Moment bounds on the static polarizability and their inversion for Li⁺

1. Definitions and statement

Atomic units are used (ħ = mₑ = e = 4πε₀ = 1), with lengths in bohr (a₀), energies in hartree and polarizabilities in a₀³. An atom or ion with N electrons and a fixed point nucleus has the nonrelativistic Hamiltonian Ĥ = −½ Σᵢ ∇ᵢ² + V, where V is the Coulomb energy. Its ground state |0⟩ is taken to be an S state of definite parity, nondegenerate apart from spin. The other eigenstates |n⟩ lie higher by ωₙ. Let R = Σᵢ rᵢ be the sum of the electron position vectors and D = Σᵢ zᵢ its z component. The oscillator strengths and their moments are

fₙ = 2ωₙ |⟨n|D|0⟩|² ≥ 0,   S(k) = Σₙ fₙ ωₙᵏ.   (1)

Sums over n run over the excited states and include the integral over the continuum. The lowest excitation energy that carries strength is ω₁ > 0. It is taken to belong to a discrete level, whose total strength is f₁. The static polarizability α is defined by the second-order energy shift −αE²/2 in a uniform field E along z.

Sum rules. With Q = ⟨0|R²|0⟩ and the abbreviation M = S(−1),

S(0) = N,   M = 2Q/3,   S(−2) = α.   (2)

Bounds. The polarizability obeys

M²/N ≤ α ≤ M/ω₁ ≤ N/ω₁².   (3)

All three inequalities are strict unless the whole strength lies at ω₁.

Inversion. The two-line model replaces the spectrum by a line of strength g₁ at ω₁ and a line of strength g₂ at an energy Ω. Its parameters are fixed by requiring that it reproduce N, M and α. Put x₁ = 1/ω₁ and

A = Nα − M²,   B = Mx₁ − α,   C = Nx₁ − M,   G = α − 2Mx₁ + Nx₁².   (4)

A solution with positive strengths and ω₁ < Ω < ∞ exists if and only if M²/N < α < M/ω₁. It is unique and reads

g₁ = A/G,   g₂ = C²/G,   Ω = C/B.   (5)

Meaning of the parameters. Every spectrum with these values of N, M, α and ω₁ satisfies

f₁ ≤ g₁.   (6)

Such a spectrum also has strength in the range ω₁ < ω ≤ Ω and strength in the range ω ≥ Ω.

2. The inverse problem for Li⁺

The 1s² ¹S ground state of Li⁺ has N = 2 and Q = ⟨r₁² + r₂² + 2 r₁·r₂⟩. The three values below are made for this exercise and rounded as data are. They stand for two measurements and one ground-state calculation, and what is inferred from them belongs to the exercise and is no determination for the real ion. The errors are taken to be independent, with the standard uncertainties shown.

Static polarizability: α = (0.192 ± 0.002) a₀³
Ground-state mean square of R: Q = (0.858 ± 0.004) a₀²
First dipole-allowed excitation energy: ω₁ = (62.2 ± 0.1) eV

The problem is to decide whether these data are compatible with a nonnegative spectrum, to find g₁, g₂ and Ω, and to give their uncertainties.

Compatibility. In atomic units ω₁ = 2.286, x₁ = 0.4375 and M = 0.572. The four members of (3) are, in a₀³,

0.164 < 0.192 < 0.250 < 0.383.

The polarizability lies above its lower bound by 0.0284 ± 0.0025 a₀³ and below its nearer upper bound by 0.0582 ± 0.0024 a₀³. Both margins exceed ten standard uncertainties, and the model has a solution.

Parameters. Equation (4) gives A = 0.0568, B = 0.0582, C = 0.303 and G = 0.0743. From (5), with the uncertainties derived in section 5,

g₁ = 0.765 ± 0.038,
g₂ = 1.235 ± 0.038,
Ω = (141.6 ± 6.4) eV.

The errors of g₁ and Ω have the correlation coefficient 0.97. For the central data, (6) says that the first level carries at most 38.2 % of the total strength.

The strength g₁ rises from zero at the lower bound α = M²/N to 1.31 at the upper bound α = M/ω₁, where ω₁/Ω vanishes and the second line moves to infinite energy. The figure shows g₁, g₂ and ω₁/Ω from (5) across this interval, from 0.164 to 0.250 a₀³, with N = 2, Q = 0.858 a₀² and ω₁ = 62.2 eV held fixed. The vertical line marks the given α, and by (6) the strength f₁ of any compatible spectrum lies on or below the curve of g₁.

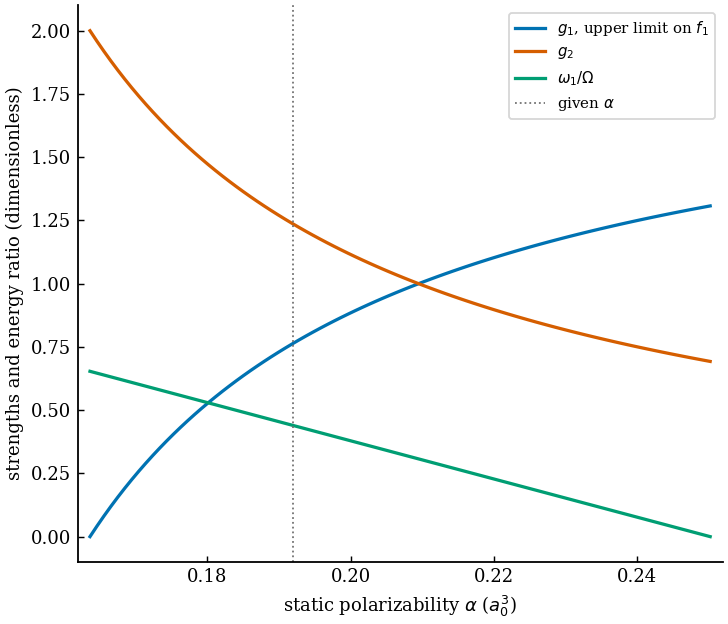

3. Proof of the sum rules and the bounds

The potential V commutes with D, so [Ĥ, D] = −Σᵢ ∂/∂zᵢ and [D, [Ĥ, D]] = N. Take the ground-state expectation value of the double commutator and insert the complete set of eigenstates. The result is 2 Σₙ ωₙ |⟨n|D|0⟩|² = N, the Thomas–Reiche–Kuhn sum rule S(0) = N.

Parity gives ⟨0|D|0⟩ = 0. Completeness then turns S(−1) = 2 Σₙ |⟨n|D|0⟩|² into 2⟨0|D²|0⟩. In an S state the three Cartesian components of R have equal mean squares, so M = 2Q/3.

The field adds ED to the Hamiltonian. Second-order perturbation theory gives the shift −E² Σₙ |⟨n|D|0⟩|²/ωₙ. Hence α = 2 Σₙ |⟨n|D|0⟩|²/ωₙ = Σₙ fₙ/ωₙ², which completes (2).

Now write xₙ = 1/ωₙ, so that 0 < xₙ ≤ x₁ for every state with strength. The quantities N, M and α are the sums of fₙ, fₙxₙ and fₙxₙ². Expanding the right-hand sides below and comparing with (4) shows that

A = N Σₙ fₙ (xₙ − M/N)²,
B = Σₙ fₙ xₙ (x₁ − xₙ),
C = Σₙ fₙ (x₁ − xₙ),
G = Σₙ fₙ (x₁ − xₙ)².   (7)

Every term is nonnegative. The statement A ≥ 0 is the Cauchy–Schwarz inequality S(−1)² ≤ S(0)S(−2), the first inequality of (3). The statement B ≥ 0 is the second, and x₁C ≥ 0 is the third.

The sums B and C vanish when all the strength lies at x₁ and are positive otherwise. The sum A vanishes when all the strength lies at one value of xₙ, and since f₁ > 0 that value is x₁. This proves the statement on strictness.

4. Proof of the inversion

Put y = 1/Ω and Δ = x₁ − y. The model has to satisfy

g₁ + g₂ = N,   g₁x₁ + g₂y = M,   g₁x₁² + g₂y² = α.   (8)

Inserting these expressions in (4) gives

A = g₁g₂Δ²,   B = g₂yΔ,   C = g₂Δ,   G = g₂Δ².   (9)

If g₁, g₂, y and Δ are positive, then A and B are positive, so the strict bounds are necessary. The ratios A/G, C²/G and C/B formed from (9) equal g₁, g₂ and 1/y. This gives (5) and shows that the solution is unique.

Conversely, let M > 0 and M²/N < α < Mx₁. Then A and B are positive, and M²/N < Mx₁ makes C positive. Equation (4) implies the two identities

NG = A + C²,   G = Cx₁ − B.

The first makes G positive and shows that the strengths (5) add up to N. The second gives Δ = x₁ − B/C = G/C > 0, so that Ω > ω₁, g₂Δ = C and g₂yΔ = B. The remaining conditions of (8) follow:

g₁x₁ + g₂y = Nx₁ − g₂Δ = Nx₁ − C = M,
g₁x₁² + g₂y² = Mx₁ − g₂yΔ = Mx₁ − B = α.

Every α strictly between M²/N and M/ω₁ is thus produced by some nonnegative spectrum. These two bounds therefore cannot be tightened on the basis of N, M, ω₁ and fₙ ≥ 0 alone.

To prove (6), remove the first level from the full spectrum. The remainder is nonnegative and has the moments N − f₁, M − f₁x₁ and α − f₁x₁². The Cauchy–Schwarz inequality applies to it, and the terms in f₁² cancel:

0 ≤ (N − f₁)(α − f₁x₁²) − (M − f₁x₁)² = A − f₁G.

Hence f₁ ≤ A/G = g₁. The two-line spectrum itself attains this limit.

Finally, by (7), y = B/C is the mean of the xₙ with the weights fₙ(x₁ − xₙ). These weights vanish for the first level and are positive for all higher states with strength. A mean has contributing values at or above it and at or below it, which proves the statement on the two ranges. The inferred Ω is thus the reciprocal of an average over the higher states, and it need not coincide with a level.

5. How errors in the data carry through

The electron number has no error, so δg₂ = −δg₁. Varying the last two equations of (8) to first order gives

Δ δg₁ + g₂ δy = δM − g₁ δx₁,
Δ(x₁ + y) δg₁ + 2g₂y δy = δα − 2g₁x₁ δx₁.

Subtracting 2y times the first equation from the second eliminates δy. Subtracting the second from (x₁ + y) times the first eliminates δg₁. The results are

Δ² δg₁ = δα − 2y δM − 2g₁Δ δx₁,
g₂Δ δy = −δα + (x₁ + y) δM + g₁Δ δx₁.   (10)

Denote the relative errors of the data by η₁ = δα/α, η₂ = δQ/Q and η₃ = δω₁/ω₁. Then δM = Mη₂, δx₁ = −x₁η₃ and δΩ/Ω = −δy/y. With (9), equations (10) become

δg₁/g₁ = Σⱼ sⱼηⱼ,   δΩ/Ω = Σⱼ tⱼηⱼ,   (11)

where j runs from 1 to 3. The sensitivities, with their values for the data of section 2, are

s₁ = g₂α/A = 4.17,
s₂ = −2g₂yM/A = −4.78,
s₃ = 2x₁/Δ = 3.57,

t₁ = α/B = 3.30,
t₂ = −(x₁ + y)M/B = −6.18,
t₃ = g₁x₁Δ/B = 1.41.

The denominators A and B measure the distances of α from the two bounds. As α approaches the lower bound, A and g₁ tend to zero and s₁ diverges. As α approaches the upper bound, B tends to zero and both Ω and t₁ diverge. The margins in (3) therefore govern both the existence of the solution and its sensitivity to errors.

Let uⱼ be the relative standard uncertainties of α, Q and ω₁, here 1.0 %, 0.47 % and 0.16 %. For independent errors, (11) gives the relative uncertainties U of g₁ and W of Ω and their correlation coefficient ρ:

U² = Σⱼ sⱼ²uⱼ²,   W² = Σⱼ tⱼ²uⱼ²,   ρ = Σⱼ sⱼtⱼuⱼ²/(UW).   (12)

The values are U = 4.9 % and W = 4.5 %, each more than four times the largest relative uncertainty of the data. The polarizability supplies the largest share of both variances, 78 % for g₁ and 59 % for Ω. The correlation is positive because sⱼ and tⱼ have the same sign for each j.

The two margins vary as

δ(α − M²/N) = αη₁ − (2M²/N)η₂,   δB = −αη₁ + Mx₁(η₂ − η₃).

Adding the independent contributions in quadrature gives the uncertainties of the margins quoted in section 2.

Limits without linearization follow from the signs of the sensitivities. Consider the box in which each datum lies within one standard uncertainty of its given value. In this box A is smallest at the corner with low α, high Q and low ω₁, and B is smallest at the opposite corner. These minima are 0.0498 and 0.0547. Both are positive, so (5) is valid throughout the box.

The signs of sⱼ and tⱼ are then fixed in the box: g₁ and Ω rise with α and ω₁ and fall with Q. Their extremes lie at the same two corners, where (5) gives

0.707 ≤ g₁ ≤ 0.817,   132.8 eV ≤ Ω ≤ 151.4 eV.

The half-widths of these intervals are 0.0548 and 9.30 eV. The first-order expressions g₁Σⱼ|sⱼ|uⱼ and ΩΣⱼ|tⱼ|uⱼ give 0.0547 and 9.26 eV, which differ from them by 0.3 % and 0.4 %. By (6), every spectrum whose α, Q and ω₁ lie in the box has f₁ ≤ 0.817.

6. The hydrogen atom in closed form

For hydrogen, N = 1 and the ground state is ψ₀ = exp(−r)/√π with energy −1/2. Its radial moments are ⟨r²⟩ = 3 and ⟨r³⟩ = 15/2, so M = 2. The first dipole-allowed level is 2p, with ω₁ = 3/8.

The function χ = (1 + r/2)zψ₀ is orthogonal to ψ₀ and satisfies (Ĥ + 1/2)χ = zψ₀, as differentiation shows. Its expansion coefficients are therefore ⟨n|z|0⟩/ωₙ, and

α = 2⟨ψ₀|z|χ⟩ = (2/3)(⟨r²⟩ + ⟨r³⟩/2) = 9/2.

The chain (3) reads

4 < 9/2 < 16/3 < 64/9.

Equation (4) gives A = 1/2, B = 5/6, C = 2/3 and G = 17/18, and (5) gives g₁ = 9/17, g₂ = 8/17 and Ω = 4/5.

The normalized 2p function z exp(−r/2)/(4√(2π)) has the matrix element ⟨2p|z|0⟩ = 2⁷√2/3⁵. Hence f₁ = 2¹³/3⁹ = 0.416, which is smaller than g₁ = 0.529, in agreement with (6). This difference arises with error-free input. The uncertainty in (12) accordingly refers to the model parameter g₁, the upper limit on the strength of the first level, and does not measure how far f₁ lies below that limit.